We split the total decay rate $1/\tau$ of the holes in a light-excited quantum well into a radiative part $k_r$, which gives photons, and a loss part $k_n$, which does not. The inputs are the decay time $\tau$ and the relative intensity $R(T)=I(T)/I(10\ \text{K})$, with light collection and pump absorption taken as independent of temperature. Since $R$ is only a ratio, the method needs one setting: the scale $s$, which is the fraction of holes assumed to emit a photon at 10 K. Then

$$k_r=\frac{sR}{\tau},\qquad k_n=\frac{1-sR}{\tau}.$$

In Figure 1, $k_r$ is the vertical gap between a loss curve and the black curve above it. Changing $s$ stretches this gap by the same factor at every temperature, so all three splits reproduce the same decay times and relative intensities.

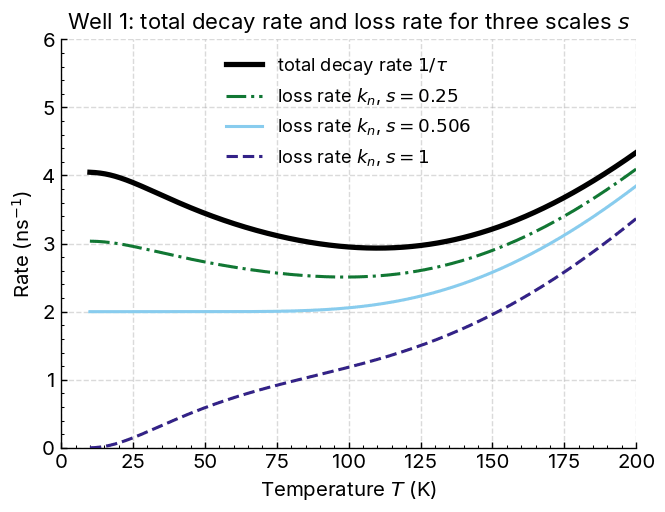

**Figure 1.** Total decay rate (black) and the loss rates extracted from it with three scales $s$, for a model n-doped GaAs/AlGaAs well. The input data were calculated with a single parabolic hole band and deliberately strong losses: one constant, one thermally activated. The scale built into the model is $s=0.506$.

The setting decides what kind of loss the well appears to have. Below about 75 K, the loss falls on warming for $s=0.25$, stays level for $s=0.506$ and climbs from zero for $s=1$. The level case can be found from the other curves. Between 10 and 50 K, the gap above the dashed curve, where $s=1$, shrinks by about 1.2 ns$^{-1}$, while the black curve drops by only half as much. For the loss to stay constant, the scaled gap must shrink exactly as much as the total, which requires $s\approx0.5$. The height of the resulting plateau is the constant loss. The gap shrinks because warming spreads the holes to states whose partner electron states are less often filled, so fewer holes find an electron with which to emit light.

This procedure recovers the correct scale because we assumed that the cold loss is constant, as it is in the model. Without that assumption, the dashed curve is an equally valid result. Indeed, $s=1$ with two thermally activated losses, of about 6 and 61 meV, and no constant loss matches the total decay rate to 0.3%. A single absolute efficiency, measured at any one temperature, would fix $s$ and with it the whole loss curve.